Ehrenfest time: logarithmic and power-law breakdown of packet motion

Conventions

An atom of mass M moves along X in a standing wave of wave number k, pulsed with period T. The pulses are taken as instantaneous, and the atom as a structureless particle without spontaneous emission or collisions. The Hamiltonian is

½P²/M + A cos(2kX) Σⱼ δ(t − jT), with A ≥ 0.

Put θ = 2kX, ranging over the real line, and p = 2kTP/M. Then

S = M/(4k²T), ε = ħ/S, K = A/S, [θ, p] = iε.

One period consists of the kick exp(−iK cos θ/ε) followed by the free flight exp[−ip²/(2ε)]. Heisenberg operators and classical variables both obey the kicked-rotor map

p′ = p + K sin θ, θ′ = θ + p′. (1)

For a Gaussian packet with centre θ₀ and standard deviation σ_θ, ⟨sin θ⟩ = sin θ₀ exp(−σ_θ²/2). For sin θ₀ ≠ 0, the mean force in Ehrenfest's theorem thus departs from the force at the centre as σ_θ approaches 1. Unit length in the (θ, p) plane is accordingly taken as the nonlinearity scale, and S is the action of a unit cell. Other flows with one degree of freedom are scaled in the same way. For them H denotes the energy divided by S, so that iε ∂ψ/∂t = Hψ.

A round packet is a minimum-uncertainty Gaussian with two uncorrelated variances ε/2, where ε < 1. The Ehrenfest time t_E is the first time at which its largest phase-space standard deviation, evolved with the linearised flow, reaches 1. The sign ≃ means that the ratio of the two sides tends to 1 as ε → 0 with the classical orbit fixed.

At a hyperbolic fixed point, u and v denote canonical coordinates along the unstable and stable directions. They satisfy [u, v] = iε, and the linearised flow multiplies them by exp(λt) and exp(−λt).

Statement

(a) On an orbit with Lyapunov exponent λ > 0,

t_E ≃ (1/(2λ)) ln(S/ħ). (2)

For the inverted oscillator H = λ(p² − θ²)/2, t_E = (1/(2λ)) ln(2S/ħ).

(b) Let an integrable flow H(I) have action I in units of S, angle φ, frequency ω = dH/dI > 0, period T_cl = 2π/ω and shear g = dω/dI ≠ 0. For a packet that is round in (φ, I),

t_E ≃ (T_cl/(2πa)) √(2S/ħ), a = |g|/ω. (3)

(c) In the linearised flow at a hyperbolic point, a packet of any shape that starts with σ_v ≤ 1 reaches σ_u = 1 no later than

t_max = (1/λ) ln(2S/ħ). (4)

A squeezed Gaussian attains this limit.

(d) In any state of the rotor, the mean of exp[i(mθ + np)] after one kick differs from its Liouville average over the Wigner function by at most

Δ = Kε²|n|³/24. (5)

For a harmonic whose index has grown to |n| = exp(λt), this bound vanishes at t_E as ε → 0. It reaches 1 at t ≃ (2/(3λ)) ln(S/ħ).

Caesium as a model rotor

Take M = 132.905 amu, an assumed laser wavelength 2π/k = 1000 nm and the three assumed pulse periods below. The packet either sits at the hyperbolic point θ = p = 0, with an assumed K = 2 and hence λT = 1.32, or moves freely with K = 0. The model's times follow from (8) and (9) below, with t/T treated as continuous.

T (ns) | ε | t_E/T, hyperbolic | t_E/T, free
1000 | 0.0755 | 1.22 | 4.95
100 | 0.00755 | 2.09 | 16.2
10 | 7.55 × 10⁻⁴ | 2.96 | 51.5

From the first row to the last, S/ħ grows by a factor of 100. This adds 1.75 to the hyperbolic t_E/T and multiplies the free t_E/T by 10.4.

The Ehrenfest time in pulse periods, t_E/T, is plotted against S/ħ on logarithmic axes for a round packet in free motion and at the hyperbolic point with K = 2, with the caesium values marked. The free time approaches a straight line of slope ½, while the hyperbolic time grows only logarithmically and falls ever further behind. Even the limit (4) for a squeezed packet, drawn for the same λ, is only about twice the round packet's hyperbolic time.

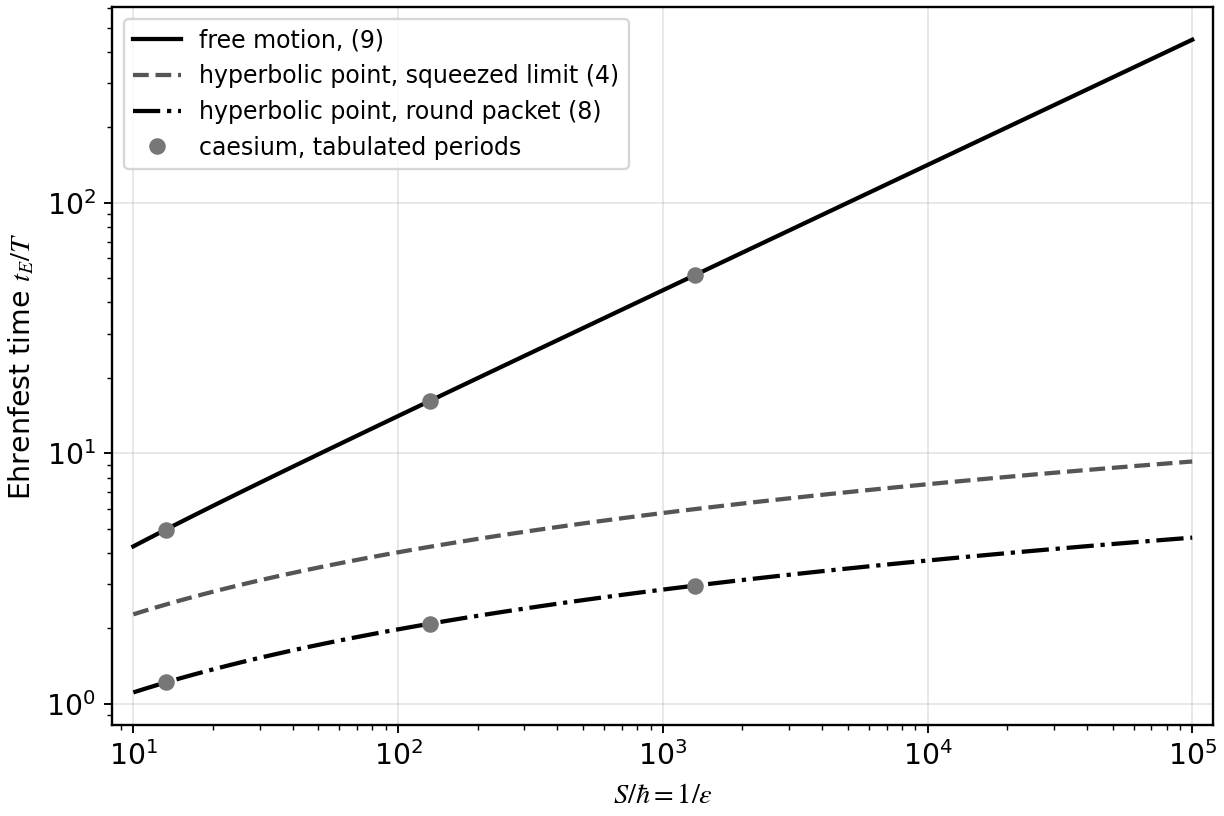

First derivation: transport of the covariance matrix

Write each operator as its value on a classical orbit plus a deviation, and keep terms linear in the deviations. By (1), period j multiplies the column (δθ, δp) by the matrix, written by rows,

Jⱼ = [[1 + κⱼ, 1], [κⱼ, 1]], κⱼ = K cos θⱼ.

After τ = t/T periods the deviations have been multiplied by the ordered product G of these matrices. For a continuous flow, G is the solution matrix of the linearised equations. In both cases det G = 1, so G has singular values s ≥ 1 and 1/s, with

(s − 1/s)² + 2 = tr(GGᵀ). (6)

The symmetrised covariance matrix starts as ε/2 times the unit matrix and becomes (ε/2)GGᵀ. Its largest eigenvalue is εs²/2, so the threshold is reached when

s = s_E = √(2/ε). (7)

Planck's constant enters through s_E, while the growth of s(t) is classical.

Exponential growth. The Lyapunov exponent of the orbit is the limit of (ln s)/t as t → ∞. Since s is finite at each finite time, the first crossing τ_E tends to infinity as ε → 0. At that crossing

ln s(τ_E − 1) < ½ ln(2/ε) ≤ ln s(τ_E).

After division by τ_E both outer members tend to λT, which proves (2). In a continuous flow the crossing is an equality and the same limit applies.

For the inverted oscillator, G = [[cosh λt, sinh λt], [sinh λt, cosh λt]]. Hence s = exp(λt), and (7) gives t_E = (1/(2λ)) ln(2/ε).

At the rotor's fixed point θ = p = 0, every κⱼ equals K. The eigenvalues of J are exp(±μ), with μ = λT and cosh μ = 1 + K/2. The traceless matrix

N = [[K/2, 1], [K, −K/2]]/sinh μ

squares to the unit matrix 𝟙, because sinh²μ = K + K²/4. From J = 𝟙 cosh μ + N sinh μ it follows that G = 𝟙 cosh μτ + N sinh μτ. Equation (6) then gives (s − 1/s)² = (2 + tr NNᵀ) sinh²μτ, that is,

½(s − 1/s) = C sinh μτ, C² = [K² + (K + 1)²]/[K(K + 4)].

With τ treated as continuous,

t_E = (1/λ) arsinh[½(s_E − 1/s_E)/C]. (8)

As ε → 0 this approaches (1/(2λ)) ln[2/(C²ε)], which is (2) plus a constant.

Linear growth. In an integrable flow δI is conserved and δφ grows by gt δI. Thus G = [[1, gt], [0, 1]], and (6) gives s − 1/s = |g|t. By (7),

t_E = [√(2/ε) − √(ε/2)]/|g|. (9)

Since |g| = 2πa/T_cl, this proves (3). The free rotor has φ = θ, I = p and H = ½p²/T, so g = 1/T.

Squeezed packets. The uncertainty relation σ_u σ_v ≥ ε/2 and the condition σ_v ≤ 1 require σ_u ≥ ε/2 at t = 0. At later times σ_u ≥ (ε/2) exp(λt), and the right side equals 1 at the time (4). The minimum-uncertainty Gaussian with σ_v = 1 and σ_u = ε/2 gives equality.

Second derivation: phases of stationary states

Hyperbolic point. The flow in u and v is generated by

H = λ(uv + vu)/2 = −iελ(u ∂/∂u + ½).

The inverted oscillator takes this form with u = (θ + p)/√2 and v = (p − θ)/√2. The Schrödinger equation gives the probability current λu|ψ|², which vanishes at u = 0. An even packet can therefore be treated on u > 0, normalised to 1 there. On this half-line the functions

χ_ν(u) = (2π)^(−1/2) u^(−1/2 + iν), ν real,

are eigenstates with physical energy ħλν. Apart from the factor u^(−1/2) they are plane waves in ln u, so they are complete and normalised to δ(ν − ν′).

Take the packet ψ = √2 (2πσ²)^(−1/4) exp[−u²/(4σ²)], whose initial width σ_u is σ. The substitution z = u²/(4σ²) turns its overlap with χ_ν into Euler's gamma integral:

c(ν) = (2π)^(−3/4) (2σ)^(−iν) Γ(¼ − iν/2). (10)

The width appears in the phase and leaves |c|² unchanged. At the nonlinearity scale u = 1,

ψ(1, t) = (2π)^(−1/2) ∫ c(ν) exp(−iνλt) dν.

By Parseval's theorem the current λ|ψ(1, t)|² integrates to 1 over all real t, so it is a distribution of crossing times. By (10) it depends on t and σ through the combination λt + ln 2σ. Narrowing the packet shifts this distribution by a logarithm and preserves its shape.

Parseval's theorem also gives the mean of λt as the average of d(arg c)/dν with weight |c|²:

λ⟨t⟩ = −ln 2σ − ½⟨Re Ψ(¼ − iν/2)⟩,

where Ψ = Γ′/Γ. To evaluate the average, use the identity

∫ |Γ(β + iy)|² dy = π Γ(2β) exp[(1 − 2β) ln 2], β > 0,

with y running over the real line. Its logarithmic derivative at β = ¼ gives ⟨Re Ψ⟩ = Ψ(½) − ln 2 = −γ − 3 ln 2, where γ is Euler's constant. Therefore

⟨t⟩ = (1/λ) ln(1/σ) + (γ + ln 2)/(2λ). (11)

For the round packet σ = √(ε/2), and the first term is (1/(2λ)) ln(2S/ħ), which gives (2). For the squeezed packet σ = ε/2, and the first term is (4). The second term, 0.635/λ, is independent of ħ. It arises because (11) is a mean crossing time, whereas t_E refers to the standard deviation.

Integrable flow. Put x = I − I₀, with I₀ the action at the packet's centre, and take H = ωx + gx²/2 up to a constant. In the basis of action eigenstates the round packet has amplitudes

f(x) = (πε)^(−1/4) exp[−x²/(2ε)].

The operator exp(iφ) raises x by ε. It connects the states x − ε/2 and x + ε/2, whose Bohr frequency is

[H(x + ε/2) − H(x − ε/2)]/ε = ω + gx.

For a continuous action, as for the free atom, the Gaussian integral gives

⟨exp(iφ)⟩ = ∫ f(x + ε/2) f(x − ε/2) exp[i(ω + gx)t] dx
= exp[iωt − ε(1 + g²t²)/4]. (12)

A Gaussian angular distribution of unit standard deviation has |⟨exp(iφ)⟩| = exp(−½). The modulus of (12) falls to this value at

t = √(2/ε − 1)/|g|,

which again gives (3).

For a discrete ladder of actions with spacing ε, the integral becomes a sum. Poisson's summation formula then adds copies of the Gaussian envelope centred at gt = 2πl/ε, with l a nonzero integer. At |g|t of order ε^(−1/2) these copies vanish exponentially as ε → 0, so (3) is unchanged.

Proof of the bound on averages

By the Weyl correspondence, the mean of exp(inp/2) F(θ) exp(inp/2) is the average of F(θ) exp(inp) over the Wigner function. The harmonic in (d) has F = exp(imθ). Free flight is linear in θ and p and transports the Wigner function as Liouville's equation does.

For the kick, note that exp(inp/2) translates θ by nε/2. Moving the two kick operators past these translations multiplies F by

exp{iK[cos(θ − nε/2) − cos(θ + nε/2)]/ε} = exp[iK(2/ε) sin(nε/2) sin θ].

The classical kick multiplies F by exp(iKn sin θ). Since |y − sin y| ≤ |y|³/6, the two phases differ by at most Kε²|n|³/24. The translations are unitary, so the two operators differ in norm by no more than this, which proves (5).

The linearised flow carries the wave vector (m, n) to Gᵀ(m, n), stretching it by up to s. Take |n| = exp(λt) as the premise for this growth. At t = (1/(2λ)) ln(2/ε) one finds Δ = K√(2ε)/12, which tends to zero. The bound reaches 1 at

t = (1/(3λ)) ln[24/(Kε²)] ≃ (2/(3λ)) ln(S/ħ),

and at t_max it equals K/(3ε).

What each route assumes

The first route assumes that the deviations obey the linearised equations up to the threshold and that the initial covariance is known. For (2) it needs the limit defining λ to exist and be positive on the orbit followed; λ belongs to that orbit. For (3) it needs g ≠ 0 and a packet that is round in action and angle. It uses no stationary states, so it covers driven motion and aperiodic chaotic orbits.

The second route assumes a time-independent generator, λ(uv + vu)/2 out to u = 1 or ωx + gx²/2 across the packet, together with Gaussian amplitudes. It uses no orbit or covariance matrix, and it defines breakdown by a current or by the loss of angular contrast. It establishes the logarithm for a hyperbolic point with constant stretching rate, and there it yields the whole distribution of crossing times.

Both routes assume unitary evolution and place the threshold at unit width. For the round packet, a threshold at another fixed width b replaces ε by ε/b². This shifts the inverted-oscillator time by (ln b)/λ and multiplies the leading shear time by b. The coefficient 1/(2λ) in (2) and the exponent ½ in (3) are independent of that choice.